# Which wall gets the return flow when a channel warms downstream?

## Setup and conventions

I consider H₂ carrier gas in a horizontal GaAs growth channel. The plates are at $y=0$ (bottom, heated, carrying the wafer) and $y=H$ (top). Gravity points along $-y$, and the mean flow $U>0$ points along $+x$. My premises are:

- steady, fully developed flow, $u=u(y)$, with no slip at both plates;
- Boussinesq gas: constant viscosity $\mu$ and density $\rho_0$, except in the weight, where $\rho=\rho_0[1-\beta(T-T_0)]$ and $\beta|T-T_0|\ll1$;
- temperature $T=T_0+Gx+\theta(y)$ with uniform $G=dT/dx>0$.

With $\nu=\mu/\rho_0$ and $s=y/H$, I define

$$V=\frac{g\beta GH^3}{\nu},\qquad B=\frac{V}{U}=\frac{\mathrm{Gr}_G}{\mathrm{Re}},\qquad \mathrm{Gr}_G=\frac{g\beta GH^4}{\nu^2},\qquad \mathrm{Re}=\frac{UH}{\nu}.$$

$V$ is a velocity and $B$ is a pure number. The reduced pressure $\Pi$ is the pressure plus $\rho_0gy$.

## Wrong attempt: return flow at the hot bottom wall

**This attempt is wrong, and so is its conclusion.**

I argued that the hot gas at the bottom is light, so the reduced pressure must fall with height wherever $T>T_0$:

$$\frac{\partial\Pi}{\partial y}=-\rho_0g\beta(T-T_0).$$

The axial balance is $\partial\Pi/\partial x=\mu\,u''(y)$. Differentiating it in $y$, and the line above in $x$, gave

$$\frac{d^3u}{ds^3}=-V.$$

With no slip and mean speed $U$, the solution is

$$u_{\text{wrong}}=s(1-s)\left[6U-\frac{V}{12}(1-2s)\right].$$

The bracket is smallest at $s=0$, where it equals $6U-V/12$. I concluded that gas reverses at the hot bottom wall when $B>72$.

## The symptom

I set $U=0$ and close the channel far away at both ends. The wrong profile then runs upstream in the lower half and downstream in the upper half. To close the loop, gas has to sink at the hot end and rise at the cold end.

The energy balance turns this into a contradiction. I take the scalar product of the steady momentum equation with the velocity and integrate over the closed cell. The pressure and inertia terms vanish, because the flow is incompressible and the walls are at rest. Buoyancy work must therefore equal viscous dissipation, which is positive.

Let $\psi(y)=\int_0^y u\,dy'$, so that the vertical velocity is $-\partial\psi/\partial x$. Integrating the buoyancy work by parts in $x$ gives, per unit length and width of the parallel core,

$$\dot w_b=\rho_0g\beta G\int_0^H\psi\,dy.$$

For the wrong profile at $U=0$,

$$\psi_{\text{wrong}}=-\frac{VH}{24}s^2(1-s)^2,\qquad \dot w_b=-\frac{\mu V^2}{720H},$$

while the dissipation is

$$\mu\int_0^H\left(\frac{du}{dy}\right)^2dy=+\frac{\mu V^2}{720H}.$$

The magnitudes agree and the signs disagree. If the cell is lengthened while its end regions keep their form, the core terms grow with length and the end terms do not. The ends cannot repair the balance. My flow has buoyancy absorbing work while nothing else drives the motion.

## The faulty line

The fault is the vertical balance. Vertical equilibrium says that the pressure gradient is $-\rho g$. Adding $\rho_0g$ gives

$$\frac{\partial\Pi}{\partial y}=-(\rho-\rho_0)g=+\rho_0g\beta(T-T_0).$$

In light gas the actual pressure falls more slowly with height than in the reference gas, so the *reduced* pressure rises. I had given it the opposite sign.

## Mended derivation

Differentiating the corrected balance in $x$ removes $\theta(y)$:

$$\frac{\partial^2\Pi}{\partial x\,\partial y}=\rho_0g\beta G.$$

Within this parallel flow, a hotter bottom wall changes $\theta$ but not the velocity profile at given $G$ and $U$. The axial balance now yields

$$\frac{d^3u}{ds^3}=+V.$$

No slip at $s=0$ leaves $u=c_1s+c_2s^2+Vs^3/6$. No slip at $s=1$ and the prescribed mean require

$$c_1+c_2=-\frac V6,\qquad \frac{c_1}{2}+\frac{c_2}{3}=U-\frac V{24}.$$

Hence $c_1=6U+V/12$ and $c_2=-6U-V/4$, which factor into

$$u=s(1-s)\left[6U+\frac{V}{12}(1-2s)\right].$$

For $V>0$ the bracket decreases with height, and its smallest value, $6U-V/12$, is at the top wall. Reversed flow therefore exists if and only if

$$\boxed{\frac{g\beta GH^3}{\nu U}=\frac{\mathrm{Gr}_G}{\mathrm{Re}}>72,\quad\text{and it starts at the top wall.}}$$

At equality the shear at the top wall is zero. Above onset, the bracket vanishes at $s=1/2+36/B$, so the return layer under the top plate has thickness

$$\delta=H\left(\frac12-\frac{36}{B}\right).$$

The energy test now closes: at $U=0$ the sign of $\psi$ is reversed, and buoyancy supplies exactly the power $\mu V^2/(720H)$ per unit area that viscosity dissipates. Gas rises at the hot end and returns along the top.

## Size of the error in the growth channel

I take $H=$ 15 mm, a pressure of 10 kPa, a reference temperature of 600 K, an axial gradient of 10 K/cm and $g=$ 9.81 m/s². The H₂ viscosity is an assumed 1.5 × 10⁻⁵ Pa s, so the numbers below belong to this model gas. For an ideal gas of molecular mass 2.016 amu at fixed pressure, $\rho_0=pm/(k_BT_0)$ and $\beta=1/T_0$. These give

- $\nu=$ 37.1 cm²/s;
- $V=$ 14.9 mm/s;
- an onset speed $U_c=V/72=$ 0.206 mm/s, below which gas returns along the top.

**Growth flow, $U=$ 0.5 m/s.** Here $B=$ 0.0297, below 72, so neither profile reverses. The slip still affects the shear rate at the wafer wall, which is $(6U+V/12)/H$ in the mended profile and $(6U-V/12)/H$ in the wrong one. The wrong value is low by 0.0826 %.

**Slow purge, $U=$ 0.1 mm/s, same gradient.** Now $B=$ 149, above 72, and the slip moves the return layer to the other wall.

| Quantity | Wrong profile | Mended profile |
|---|---:|---:|
| Wall with return flow | bottom | top |
| Return-layer thickness (mm) | 3.87 | 3.87 |
| Shear rate $du/dy$ at bottom wall (1/s) | −0.0426 | 0.123 |

The error in the bottom shear rate is $-V/(6H)=$ −0.165 1/s, or −135 % of the correct value. It changes the sign: the wrong profile sends gas next to the wafer upstream, whereas the mended one sends it downstream.

The axial velocity $u$ of the slow purge is plotted against the height $s=y/H$ for both profiles, with $U=$ 0.1 mm/s, $G=$ 10 K/cm, $H=$ 15 mm and the gas data above held fixed. The two curves are mirror images about mid-height: the mended one drops below zero only next to the top wall, the wrong one only next to the bottom wall.

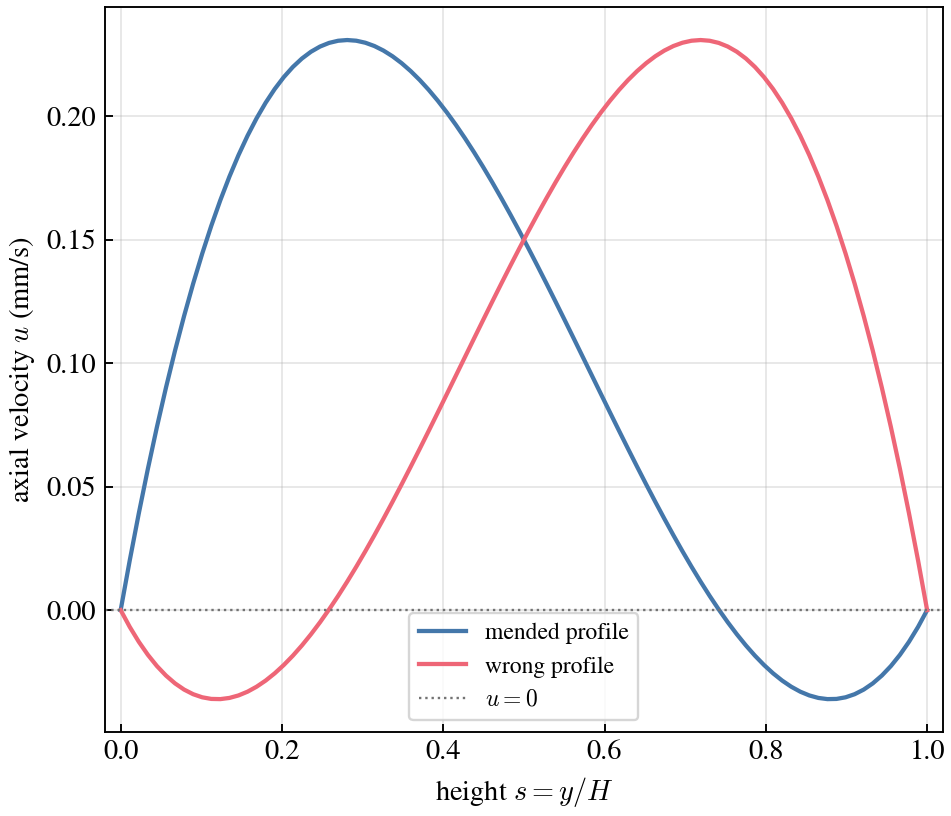

Both profiles give the same threshold and the same layer thickness, so agreement on the number 72 does not test the sign. The work done by buoyancy does.